\textbf{Student.} A metal--oxygen plane has three orbitals per cell. Why should its constant-energy contours be those of a single band with two hoppings?

\textbf{Lecturer.} It follows from these premises. Metal atoms occupy a square lattice of constant $a$. Each cell has oxygen 1 at $(a/2,0)$ and oxygen 2 at $(0,a/2)$ from the metal. The electrons are independent, spin is a twofold degeneracy, and each site carries one real orbital of an orthonormal set. A sign $\eta$ labels two choices of orbitals:
\begin{equation}
\begin{aligned}
\sigma\text{ construction (CuO$_2$)},\ \eta=+1:&\quad d_{x^2-y^2},\ p_x\text{ on 1},\ p_y\text{ on 2},\\
\pi\text{ construction (RuO$_2$)},\ \eta=-1:&\quad d_{xy},\ p_y\text{ on 1},\ p_x\text{ on 2}.
\end{aligned}
\end{equation}
Each $p$ orbital has its positive lobe along the positive axis. The site energies for electrons are $\varepsilon_d$ and $\varepsilon_p$, with $\Delta=\varepsilon_d-\varepsilon_p$. The Hamiltonian has the symmetry of the square and contains two-centre hopping between nearest metal--oxygen pairs and between nearest oxygen--oxygen pairs. All other hoppings are set to zero.

\textbf{Student.} Hoppings between lobed orbitals have signs, and you cannot choose them all freely.

\textbf{Lecturer.} Call the element from the metal to the oxygen on its right $t_{pd}\neq0$. Under the mirror $x\to-x$ through the metal, one of the two orbitals changes sign in either construction, so the element to the left is $-t_{pd}$. The mirror $x\leftrightarrow y$ exchanges the two oxygen orbitals and multiplies the $d$ orbital by $-\eta$. Hence
\begin{equation}
\langle d|H|1,\pm\tfrac a2\hat x\rangle=\pm t_{pd},\qquad
\langle d|H|2,\pm\tfrac a2\hat y\rangle=\mp\eta\,t_{pd}.
\end{equation}
Neighbouring oxygens are separated by $(a/2)(\mu,\nu)$ with $\mu,\nu=\pm1$, and in both constructions one carries $p_x$ and the other $p_y$. For direction cosines $l,m$ the Slater--Koster element is $lm(V_{pp\sigma}-V_{pp\pi})$. Here $lm=\mu\nu/2$, so the element is $\mu\nu\,t_{pp}$ with $t_{pp}=(V_{pp\sigma}-V_{pp\pi})/2$. We take $t_{pp}\ge0$.

Now form Bloch sums with phases taken at the orbital positions. For $j=x,y$ write $q_j=k_ja$, $s_j=\sin(q_j/2)$ and $c_j=\cos q_j$. Summing over neighbours gives
\begin{equation}
\begin{aligned}
H_{d1}&=t_{pd}\left(e^{iq_x/2}-e^{-iq_x/2}\right)=2it_{pd}s_x,\qquad H_{d2}=-2i\eta\,t_{pd}s_y,\\
H_{12}&=t_{pp}\sum_{\mu,\nu}\mu\nu\,e^{i(\mu q_x+\nu q_y)/2}=-4t_{pp}s_xs_y.
\end{aligned}
\end{equation}
Multiplying both oxygen Bloch states by $-i$ leaves $H_{12}$ unchanged and makes the matrix real:
\begin{equation}\label{eq:H}
H=\begin{pmatrix}\varepsilon_d&h_1&h_2\\ h_1&\varepsilon_p&h_3\\ h_2&h_3&\varepsilon_p\end{pmatrix},\qquad
\begin{aligned}h_1&=2t_{pd}s_x,\\ h_2&=-2\eta\,t_{pd}s_y,\\ h_3&=-4t_{pp}s_xs_y.\end{aligned}
\end{equation}

\textbf{Student.} And now you remove the oxygens by perturbation theory, which needs a small $t_{pd}/\Delta$.

\textbf{Lecturer.} We remove them by solving linear equations. Put $D=E-\varepsilon_d$ and $P=E-\varepsilon_p$. The oxygen rows of $H\psi=E\psi$ read $P\psi_1-h_3\psi_2=h_1\psi_d$ and $P\psi_2-h_3\psi_1=h_2\psi_d$. For $P^2\neq h_3^2$ their solution is
\begin{equation}
\psi_1=\frac{Ph_1+h_3h_2}{P^2-h_3^2}\,\psi_d,\qquad
\psi_2=\frac{Ph_2+h_3h_1}{P^2-h_3^2}\,\psi_d.
\end{equation}
Insert these in the metal row, $D\psi_d=h_1\psi_1+h_2\psi_2$, and cancel $\psi_d$, which is nonzero because otherwise the whole vector would vanish:
\begin{equation}\label{eq:fold}
D=\frac{P(h_1^2+h_2^2)+2h_1h_2h_3}{P^2-h_3^2}.
\end{equation}
This is the downfolded equation, and no expansion has entered it.

\textbf{Student.} But $\mathbf k$ sits in the denominator. For $|P|>4t_{pp}>0$ its geometric series contains every power of $s_x^2s_y^2$, which means hoppings of unlimited range.

\textbf{Lecturer.} On a contour $E$ is fixed, so we can multiply by the denominator and treat $D$ and $P$ as constants. Equation~\eqref{eq:fold} then says that
\begin{equation}
F(E,\mathbf k)=D(P^2-h_3^2)-P(h_1^2+h_2^2)-2h_1h_2h_3
\end{equation}
vanishes. Expansion along the first row shows that $F=\det(E-H)$, so $F=0$ is the eigenvalue condition even where $P^2=h_3^2$. Set $u=s_x^2+s_y^2$ and $w=s_x^2s_y^2$. From Eq.~\eqref{eq:H},
\begin{equation}
h_1^2+h_2^2=4t_{pd}^2u,\qquad h_3^2=16t_{pp}^2w,\qquad h_1h_2h_3=16\eta\,t_{pd}^2t_{pp}w.
\end{equation}
Therefore $F=C-Au-Bw$, and the contour is
\begin{equation}\label{eq:contour}
A(s_x^2+s_y^2)+B\,s_x^2s_y^2=C,
\end{equation}
with
\begin{equation}\label{eq:ABC}
\begin{aligned}
A&=4t_{pd}^2(E-\varepsilon_p),\\
B&=32\eta\,t_{pd}^2t_{pp}+16t_{pp}^2(E-\varepsilon_d),\\
C&=(E-\varepsilon_d)(E-\varepsilon_p)^2.
\end{aligned}
\end{equation}

\textbf{Student.} Those are half angles, and a single band on the metal lattice has whole ones.

\textbf{Lecturer.} The sines occur squared, and $s_j^2=(1-c_j)/2$. Thus
\begin{equation}
Au+Bw=A+\frac B4-\frac{2A+B}{4}(c_x+c_y)+\frac B4\,c_xc_y.
\end{equation}
Define the one-band model by the matrix elements $-t$ between nearest and $-t'$ between diagonal neighbours:
\begin{equation}\label{eq:one}
\epsilon(\mathbf k)=\epsilon_0-2t(c_x+c_y)-4t'c_xc_y.
\end{equation}
Take any nonzero constant $\lambda$ of dimension energy$^{-2}$ and choose
\begin{equation}\label{eq:map}
t=\lambda\,\frac{2A+B}{8},\qquad t'=-\lambda\,\frac{B}{16},\qquad
\epsilon_0=E+\lambda\left(A+\frac B4-C\right).
\end{equation}
Comparison term by term gives, for every $\mathbf k$,
\begin{equation}\label{eq:id}
\epsilon(\mathbf k)-E=\lambda(Au+Bw-C)=-\lambda F(E,\mathbf k).
\end{equation}
The two sides vanish at the same points, so the contours coincide. For $A+B/2\neq0$, $\lambda$ cancels from the ratio
\begin{equation}\label{eq:r}
r\equiv\frac{t'}{t}=-\frac{B}{4A+2B},
\end{equation}
and the contour takes the form
\begin{equation}\label{eq:g}
c_x+c_y+2r\,c_xc_y=g,\qquad g=\frac{4A+B-4C}{2A+B}.
\end{equation}
If $t_{pp}=0$, then $B=0$, and $t'=0$ at every $E\neq\varepsilon_p$, whatever the size of $t_{pd}$.

\textbf{Student.} The determinant does not say which of the three bands is on the contour, and $A+B/2$ could vanish.

\textbf{Lecturer.} Both points are settled in the energy window
\begin{equation}\label{eq:window}
D>0,\qquad P>4t_{pp}.
\end{equation}
Order the bands as $E_1\le E_2\le E_3$. The oxygen block has eigenvalues $\varepsilon_p\pm|h_3|$, so Cauchy's interlacing theorem for Hermitian matrices gives $E_2\le\varepsilon_p+|h_3|\le\varepsilon_p+4t_{pp}<E$. The contour therefore belongs to the top band. Since $F=(E-E_1)(E-E_2)(E-E_3)$, we also have $F>0$ where $E_3<E$ and $F<0$ where $E_3>E$. Finally,
\begin{equation}
A+\frac B2=4t_{pd}^2(P+4\eta\,t_{pp})+8t_{pp}^2D
\end{equation}
is positive in the window for either $\eta$.

\textbf{Student.} I still distrust $\eta$. Reversing the sign of orbital 2 removes it from $h_2$, so the two constructions should be equivalent.

\textbf{Lecturer.} That reversal also changes the sign of $h_3$. Reversing any one orbital changes two of the three off-diagonal elements, so the product $h_1h_2h_3$, which carries $\eta$ into $B$, is unaffected. Take $t_{pp}>0$ and an energy in the window. In the $\sigma$ construction $A$ and $B$ are both positive, and Eq.~\eqref{eq:r} gives $-1/2<r<0$. In the $\pi$ construction
\begin{equation}
B=-16t_{pp}\left(2t_{pd}^2-t_{pp}D\right),
\end{equation}
so $r>0$ whenever $t_{pp}D<2t_{pd}^2$. Under that condition the same oxygen--oxygen integrals give opposite signs of $t'/t$ in the two constructions.

\textbf{Student.} Then may I use $\epsilon(\mathbf k)$ as the dispersion of the top band?

\textbf{Lecturer.} That does not follow, because $A$, $B$ and $C$ depend on $E$. Keep the parameters of $\epsilon$ fixed at the contour energy, differentiate $F(E_3(\mathbf k),\mathbf k)=0$, and use Eq.~\eqref{eq:id}. On the contour,
\begin{equation}\label{eq:v}
\nabla_{\mathbf k}E_3=\frac{\nabla_{\mathbf k}\epsilon}{\lambda N},\qquad
N=\frac{\partial F}{\partial E}=P^2+2DP-4t_{pd}^2u-16t_{pp}^2w.
\end{equation}
Here $N=(E-E_1)(E-E_2)$ is positive in the window. Equation~\eqref{eq:contour} gives $4t_{pd}^2u=DP-Bw/P$, and with $P-D=\Delta$ we obtain
\begin{equation}\label{eq:N}
N=P(P+D)+\frac{16t_{pp}\left(2\eta\,t_{pd}^2-t_{pp}\Delta\right)}{P}\,w.
\end{equation}
Choosing $\lambda=1/N$ at one point matches the group velocity there. Along a contour on which $w$ varies, $N$ varies too, unless $t_{pp}=0$ or $t_{pp}\Delta=2\eta\,t_{pd}^2$. Apart from those cases, one pair $t,t'$ reproduces the shape of such a contour but not all the speeds on it.

\textbf{Student.} Show me both effects in numbers.

\textbf{Lecturer.} Take the $\pi$ construction as a model of the $d_{xy}$ sheet of Sr$_2$RuO$_4$. Assume $\Delta=1.5$ eV, $t_{pd}=1.0$ eV, $t_{pp}=0.4$ eV and a Fermi energy at $D=1.3$ eV, at zero temperature. These are assumed parameters, so the results are the model's and not the material's. Then $P=2.8$ eV, which lies in the window \eqref{eq:window}, and Eq.~\eqref{eq:ABC} gives
\begin{equation}
A=11.20\ \mathrm{eV}^3,\qquad B=-9.472\ \mathrm{eV}^3,\qquad C=10.19\ \mathrm{eV}^3.
\end{equation}
Equations~\eqref{eq:r} and \eqref{eq:g} yield
\begin{equation}
t'/t=0.366,\qquad g=-0.421.
\end{equation}
The same inputs with $\eta=+1$ would give $t'/t=-0.209$.

The occupied states of the top band have $F>0$, which by Eq.~\eqref{eq:id} means that the left side of Eq.~\eqref{eq:g} exceeds $g$. Because $|r|<1/2$, that side decreases with each $q_j$ between $0$ and $\pi$. It equals $2+2r$ at the zone centre and $-2r$ at $(\pi,0)$, and $g$ lies between these values. The Fermi contour thus encloses an electron pocket about the zone centre. It crosses the axis at $(q_0,0)$ and the diagonal at $(q_1,q_1)$, where
\begin{equation}
\cos q_0=\frac{g-1}{1+2r},\qquad \cos q_1=\frac{\sqrt{1+2rg}-1}{2r},
\end{equation}
so $q_0=0.806\,\pi$ and $q_1=0.574\,\pi$. Counting both spins and four quadrants in a zone of area $4\pi^2$, the pocket holds
\begin{equation}
n=\frac{2}{\pi^2}\int_0^{q_0}\arccos\!\left(\frac{g-\cos q_x}{1+2r\cos q_x}\right)dq_x=1.03
\end{equation}
electrons per cell.

\textbf{Student.} Those crossings came from the one-band form. Does the full matrix agree?

\textbf{Lecturer.} Diagonalising Eq.~\eqref{eq:H} at the two points gives top eigenvalues $2.800$ eV and $2.800$ eV above $\varepsilon_p$, both equal to $P$. For the speeds, Eq.~\eqref{eq:N} gives $N=11.48\ \mathrm{eV}^2$ on the axis and $N=9.233\ \mathrm{eV}^2$ on the diagonal. Matching the velocity on the axis fixes $t=0.141$ eV and $t'=0.0516$ eV through Eq.~\eqref{eq:map}. With these hoppings the band \eqref{eq:one} has the same Fermi contour as the three-band model, while by Eq.~\eqref{eq:v} the three-band speed on the diagonal is $1.24$ times the one-band speed.

Compare the top band $E_3$ with the one-band $\epsilon$ in the plot, which follows both from the zone centre along the diagonal (left) and the axis (right), for the $\pi$ construction with the parameters above. They cross the Fermi level at the same points, with equal slopes on the axis but with $E_3$ steeper on the diagonal. Away from the Fermi level they separate: at the zone centre $E_3$ lies 1.3 eV below it and $\epsilon$ only 0.89 eV.

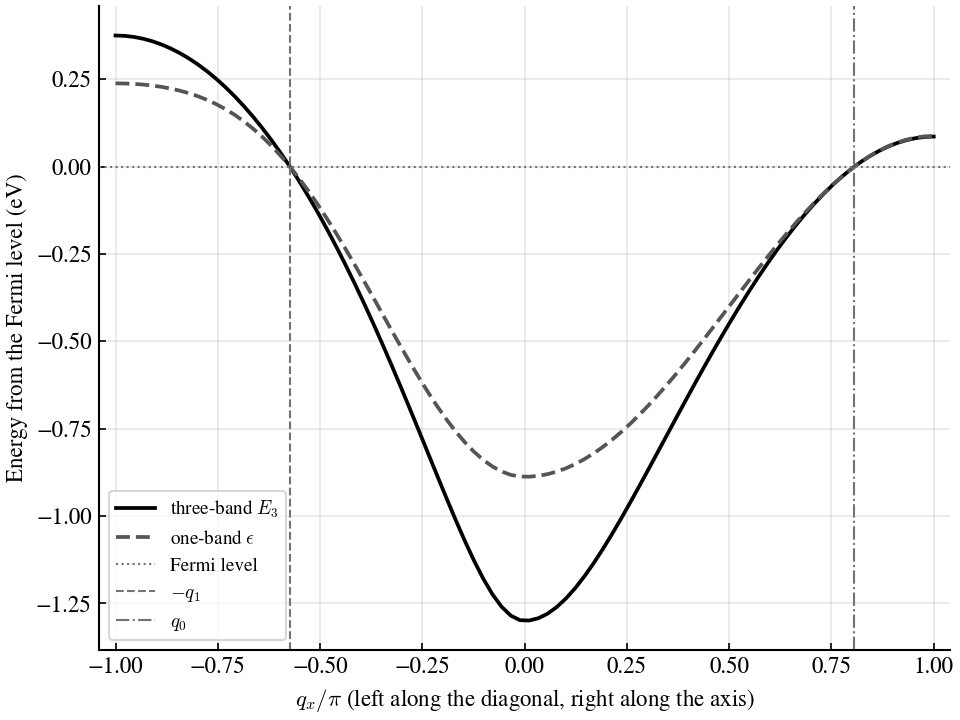

